\section*{Notes in the margin of the three-state chemical potential}

\paragraph{The statement under comment.}
An electron system exchanges electrons with a reservoir at temperature $T$ and chemical potential $\mu$. Its lowest levels with $N-1$, $N$ and $N+1$ electrons have energies $E_{N-1}$, $E_N$, $E_{N+1}$ and degeneracies $g_-$, $g_0$, $g_+$. Define
\begin{equation}
I=E_{N-1}-E_N,\qquad A=E_N-E_{N+1},\qquad \Delta=I-A ,
\end{equation}
and write the average electron number as $N+\delta$ with $-1<\delta<1$. For $\Delta>0$ and $T\to0$ at fixed $\delta$,
\begin{equation}
\mu\to-I\ (\delta<0),\qquad \mu\to-A\ (\delta>0),
\label{limits}
\end{equation}
while at $\delta=0$
\begin{equation}
\mu=-\frac{I+A}{2}+\frac{kT}{2}\ln\frac{g_-}{g_+}.
\label{integer}
\end{equation}
All energies, $\mu$ included, are counted from one common zero for an electron. The coupling to the reservoir permits exchange but neither shifts nor broadens the levels.

\paragraph{A system to put numbers to.}
Take a model nanocrystal in a gate oxide, weakly coupled to the gate metal as reservoir. Its parameters are assumed: $I=$ 4.6 eV, $A=$ 4.4 eV, $g_-=$ 4, $g_0=$ 1 and $g_+=$ 2. Hence $\Delta=$ 200 meV. All numbers below belong to this model.

\paragraph{``Three levels'': why the others drop out.}
At fixed $\delta$ the limits \eqref{limits} put $\mu$ within a distance of order $kT$ from $-I$ or $-A$. Let $A'=E_{N+1}-E_{N+2}$. The weight of the $N+2$ level relative to that of the $N+1$ level is proportional to $e^{(A'+\mu)/kT}$. If $A'<A$, this ratio vanishes as $T\to0$, because $A'+\mu$ tends to $A'-A$ or to $A'-I$, both negative. In the same way the $N-2$ level drops out if $E_{N-2}-E_{N-1}>I$. An excited level a finite energy $w$ above its ground level carries the factor $e^{-w/kT}$ and vanishes too. At finite $T$ the three-level ensemble is a premise, and the formulas below are exact consequences of it.

\paragraph{``Average number'': the equation to be inverted.}
Relative to the $N$-electron level, the neighbours have the weights
\begin{equation}
a=\frac{g_-}{g_0}\,e^{-(I+\mu)/kT},\qquad
b=\frac{g_+}{g_0}\,e^{(A+\mu)/kT},
\label{weights}
\end{equation}
so that
\begin{equation}
\delta=\frac{b-a}{1+a+b}.
\label{number}
\end{equation}
Setting $\delta=0$ means $a=b$, and the logarithm of this equality is \eqref{integer}. The degeneracy $g_0$ cancels because it divides both weights.

\paragraph{Dimensional analysis: seven inputs, two numbers.}
The inputs are $I$, $A$, $kT$, $\delta$ and three degeneracies. Moving the zero of energy changes $\mu$ and $-(I+A)/2$ by the same amount, so their difference can depend on $I$ and $A$ through $\Delta$ alone. Dividing by $kT$ leaves a function of $\Delta/kT$, $\delta$ and two ratios of degeneracies. The weights permit a further reduction. Let
\begin{equation}
u=\frac{1}{kT}\left(\mu+\frac{I+A}{2}\right)-\frac12\ln\frac{g_-}{g_+},
\qquad
G=\frac{\sqrt{g_-g_+}}{g_0},\qquad
\varepsilon=G\,e^{-\Delta/2kT}.
\label{scaled}
\end{equation}
Then $a=\varepsilon e^{-u}$ and $b=\varepsilon e^{u}$, and \eqref{number} becomes
\begin{equation}
\delta=\frac{2\varepsilon\sinh u}{1+2\varepsilon\cosh u}.
\label{scaling}
\end{equation}
Thus $u$ depends on $\delta$ and $\varepsilon$ alone. It measures the distance of $\mu$ from its value at the integer, in units of $kT$, and it is odd in $\delta$.

\paragraph{The inverse in closed form.}
With $z=e^u$, equation \eqref{scaling} is the quadratic
\begin{equation}
\varepsilon(1-\delta)z^2-\delta z-\varepsilon(1+\delta)=0 .
\end{equation}
The product of its roots is negative, so one root is positive:
\begin{equation}
u=\ln\frac{\delta+\sqrt{\delta^2+4\varepsilon^2(1-\delta^2)}}{2\varepsilon(1-\delta)} .
\label{exact}
\end{equation}
Each regime below is an expansion of this expression. Under the square root $\delta^2$ competes with $4\varepsilon^2(1-\delta^2)$, which for small $\varepsilon$ places the crossover at $|\delta|\approx2\varepsilon$.

\paragraph{``Tends to $-I$'' and ``to $-A$'': the first correction is linear in $T$.}
Let $\Delta>0$ and hold $\delta>0$ fixed. As $T\to0$, $\varepsilon$ vanishes exponentially. Expanding the square root in \eqref{exact} gives
\begin{equation}
\mu=-A+kT\ln\frac{g_0\,\delta}{g_+(1-\delta)}
+kT\,\frac{\varepsilon^2(1-\delta^2)}{\delta^2}+\dots
\label{above}
\end{equation}
For $\delta<0$ the oddness of $u$ yields
\begin{equation}
\mu=-I+kT\ln\frac{g_-(1-|\delta|)}{g_0|\delta|}
-kT\,\frac{\varepsilon^2(1-\delta^2)}{\delta^2}+\dots
\label{below}
\end{equation}
The logarithms are the mixing terms of two charge states. The last terms come from the third state and carry the factor $e^{-\Delta/kT}$.

The plateau value $-A$ is crossed where the logarithm in \eqref{above} vanishes, at $\delta=g_+/(g_0+g_+)$ to leading order. Closer to the integer $\mu$ lies below $-A$. For $\delta=\pm$0.01 in the model nanocrystal, the linear terms equal 10 meV in size at 21.9 K above the integer and at 19.4 K below it.

\paragraph{``Just above'' and ``just below'': the order of limits.}
The limits \eqref{limits} take $T\to0$ first and $\delta\to0$ afterwards. In the opposite order, $\delta\to0$ at fixed $T$ leads to \eqref{integer} from both sides. Paths between the two show what happens. Let $\delta$ shrink with temperature as
\begin{equation}
\delta=e^{-\lambda\Delta/2kT},\qquad \lambda>0 .
\end{equation}
If $\lambda<1$, then $\delta/\varepsilon\to\infty$, and \eqref{above} gives
\begin{equation}
\mu\to-A-\frac{\lambda\Delta}{2}.
\end{equation}
If $\lambda>1$, then $\delta/\varepsilon\to0$ and $\mu\to-(I+A)/2$. Every value between the midpoint and $-A$ is therefore the limit of some path that ends at the integer from above. Reversing the sign of $\delta$ covers the other half of the gap.

\paragraph{``At exactly $N$'': how wide is the integer?}
For small $\delta$ at fixed $\varepsilon$, expansion of \eqref{exact} gives
\begin{equation}
u=\rho-\frac{1-4\varepsilon}{6(1+2\varepsilon)}\,\rho^3+\dots,\qquad
\rho=\frac{1+2\varepsilon}{2\varepsilon}\,\delta .
\label{small}
\end{equation}
The step is a straight line of finite slope at its centre. When $\varepsilon\to0$ with $\delta/\varepsilon$ fixed, the denominator of \eqref{scaling} tends to 1, and the whole crossover takes the form
\begin{equation}
\mu=-\frac{I+A}{2}+\frac{kT}{2}\ln\frac{g_-}{g_+}
+kT\,\mathrm{arsinh}\frac{\delta}{2\varepsilon}.
\end{equation}
It is linear for $|\delta|\ll2\varepsilon$ and logarithmic for $|\delta|\gg2\varepsilon$. For a prescribed $\delta$, the condition $2\varepsilon=|\delta|$ defines the temperature
\begin{equation}
kT_\delta=\frac{\Delta}{2\ln(2G/|\delta|)},\qquad |\delta|<2G .
\end{equation}
For $|\delta|=$ 0.01 the model has $T_\delta=$ 183 K. The integer value \eqref{integer} thus governs the neighbourhood $|\delta|\ll2\varepsilon$, whose width vanishes exponentially with $1/T$.

\paragraph{When does the step cease to be a step?}
Differentiating \eqref{scaling} and writing $C=\cosh u$ gives
\begin{equation}
\frac{\partial\mu}{\partial\delta}
=kT\,\frac{(1+2\varepsilon C)^2}{2\varepsilon(C+2\varepsilon)} .
\label{slope}
\end{equation}
As a function of $C\ge1$, this slope falls or rises according to the sign of $2\varepsilon C+8\varepsilon^2-1$. At $C=1$ that expression factorises as $(4\varepsilon-1)(2\varepsilon+1)$. For $\varepsilon<1/4$ the slope has a peak at the integer, flanked by minima at
\begin{equation}
\cosh u=\frac{1-8\varepsilon^2}{2\varepsilon}.
\end{equation}
As $\varepsilon\to0$ these minima move to $\delta=\pm1/2$, the middle of the plateaus. For $\varepsilon\ge1/4$ the slope is smallest at the integer and grows towards both ends. If $4G>1$, the peak disappears at
\begin{equation}
kT_*=\frac{\Delta}{2\ln(4G)} ,
\end{equation}
which is $T_*=$ 478 K in the model. If $4G\le1$ and $\Delta>0$, then $\varepsilon<G\le1/4$ and the peak is present at every finite temperature.

\paragraph{Slope and fluctuations at the integer.}
At $\delta=0$ equation \eqref{slope} reduces to
\begin{equation}
\left.\frac{\partial\mu}{\partial\delta}\right|_0
=kT\left(1+\frac{e^{\Delta/2kT}}{2G}\right).
\label{stiff}
\end{equation}
In the grand ensemble the number variance is $kT\,\partial\delta/\partial\mu$, so at the integer it equals $2\varepsilon/(1+2\varepsilon)$. The slope diverges as $T\to0$ because the fluctuations freeze out. It also grows without bound as $T\to\infty$, in proportion to $T$. With $x=\Delta/2kT$, its stationary point obeys $(x-1)e^x=2G$. The left side increases for $x>0$ from $-1$, so there is a single solution,
\begin{equation}
x_0=1+W(2G/e),\qquad kT_0=\frac{\Delta}{2x_0},
\end{equation}
where $W$ is the principal branch of the Lambert function, defined by $We^W=y$ for argument $y$. The model has $T_0=$ 620 K. Below $T_0$ heating softens the step at the integer, and above $T_0$ heating stiffens it.

\paragraph{High temperature or small gap.}
For $kT\gg|\Delta|$ at fixed degeneracies, $\varepsilon=G(1-\Delta/2kT+\dots)$. At fixed $\delta$, \eqref{scaling} gives
\begin{equation}
\frac{\partial u}{\partial\varepsilon}
=-\frac{\sinh u}{\varepsilon(\cosh u+2\varepsilon)} .
\end{equation}
Let $u_G$ be the value of \eqref{exact} at $\varepsilon=G$. Then
\begin{equation}
\mu=-\frac{I+A}{2}+kT\left(\frac12\ln\frac{g_-}{g_+}+u_G\right)
+\frac{\Delta}{2}\,\frac{\sinh u_G}{\cosh u_G+2G}
+O\!\left(\frac{\Delta^2}{kT}\right).
\end{equation}
The leading dependence on $\delta$ is entropic. The gap enters at order $T^0$, through a smooth odd function of $\delta$ in place of a jump.

\paragraph{The degeneracies as parameters.}
They act in two separate ways. The product $g_-g_+$ enters $\varepsilon$, which can be written as $\exp[-(\Delta-2kT\ln G)/2kT]$, so $G>1$ lowers the effective gap by $2kT\ln G$. The ratio $g_-/g_+$ moves the whole curve rigidly. For $g_-\ne g_+$ this displacement reaches half the gap at
\begin{equation}
kT_g=\frac{\Delta}{|\ln(g_-/g_+)|},
\end{equation}
which is $T_g=$ 3350 K in the model. If $g_-=g_+$, the integer value stays at the midpoint for all $T$.

\paragraph{``Jumps by $I-A$'': the sign matters.}
For $\Delta<0$ the parameter $\varepsilon$ grows without bound as $T\to0$, and \eqref{exact} gives
\begin{equation}
\mu=-\frac{I+A}{2}+\frac{kT}{2}\ln\frac{g_-(1+\delta)}{g_+(1-\delta)}
+\frac{kT\,\delta}{2\varepsilon\sqrt{1-\delta^2}}+\dots
\end{equation}
Both sides of the integer then have the limit $-(I+A)/2$. The $N$-electron level has dropped out, and the ensemble mixes $N-1$ with $N+1$ electrons. The zero-temperature jump is therefore $\max(I-A,0)$, and the premise $I>A$ is what makes it $I-A$.

\paragraph{Four temperatures side by side.}
Let $J=\mu(N+|\delta|)-\mu(N-|\delta|)=2kT\,u(|\delta|,\varepsilon)$ with $|\delta|=$ 0.01. The third column is the displacement of the integer value from the midpoint.

\begin{center}
\begin{tabular}{rrrr}
$T$ (K) & $-\log_{10}(2\varepsilon)$ & $\mu(N)+(I+A)/2$ (meV) & $J$ (meV)\\
\hline
10 & 49.65 & 0.30 & 190.3\\
100 & 4.29 & 2.99 & 102.9\\
300 & 0.93 & 8.96 & 4.9\\
600 & 0.09 & 17.92 & 2.3
\end{tabular}
\end{center}

The crossover $T_\delta$ lies between the second and third rows. In the first two rows the chosen $\delta$ exceeds $2\varepsilon$, and in the last two it is smaller. The temperature $T_*$ lies between the third and fourth rows, so in the last row the slope no longer peaks at the integer.

$\delta$ is the horizontal coordinate of the plot, which shows $\mu+(I+A)/2$ at the four temperatures of the table, with $I=$ 4.6 eV, $A=$ 4.4 eV, $g_-=$ 4, $g_0=$ 1 and $g_+=$ 2 held fixed. At 10 K two nearly flat plateaus close to $-I$ and $-A$ meet in a steep step at the integer. At 600 K the step has given way to a smooth rise that is steeper towards both ends than at the integer.

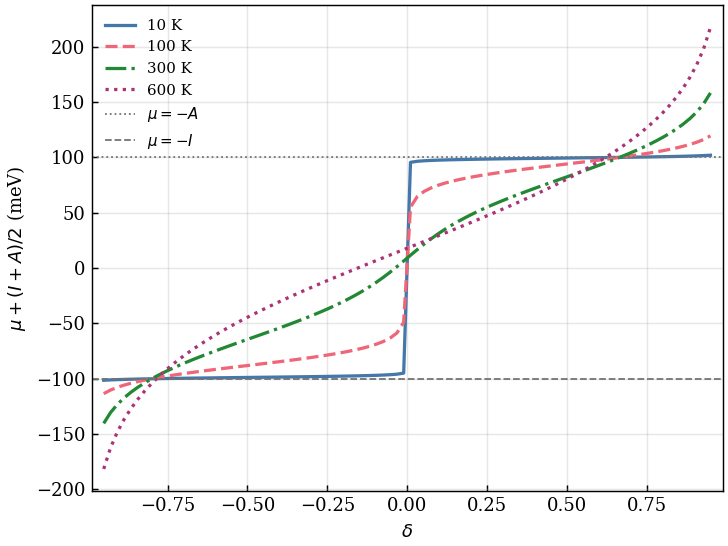

\paragraph{From the jump to the Kohn--Sham gap.}
The Helmholtz free energy $F$ obeys $\partial F/\partial\delta=\mu$. As $T\to0$, integration of \eqref{limits} turns $F$ into two straight segments of slopes $-I$ and $-A$ that meet at $E_N$. Assume the exact zero-temperature functional and densities that a Kohn--Sham ensemble can represent. Janak's theorem then equates the energy of the fractionally occupied orbital with the slope. Let $\epsilon_H^-$ and $\epsilon_L^-$ be the highest occupied and lowest empty orbital energies as $\delta\to0^-$, and $\epsilon_L^+$ the energy of the orbital being filled as $\delta\to0^+$. With $\epsilon_H^-=-I$ and $\epsilon_L^+=-A$,
\begin{equation}
I-A=(\epsilon_L^--\epsilon_H^-)+(\epsilon_L^+-\epsilon_L^-).
\end{equation}
The first bracket is the Kohn--Sham gap, and the second is the derivative discontinuity of the exchange-correlation energy. The jump in $\mu$ fixes their sum.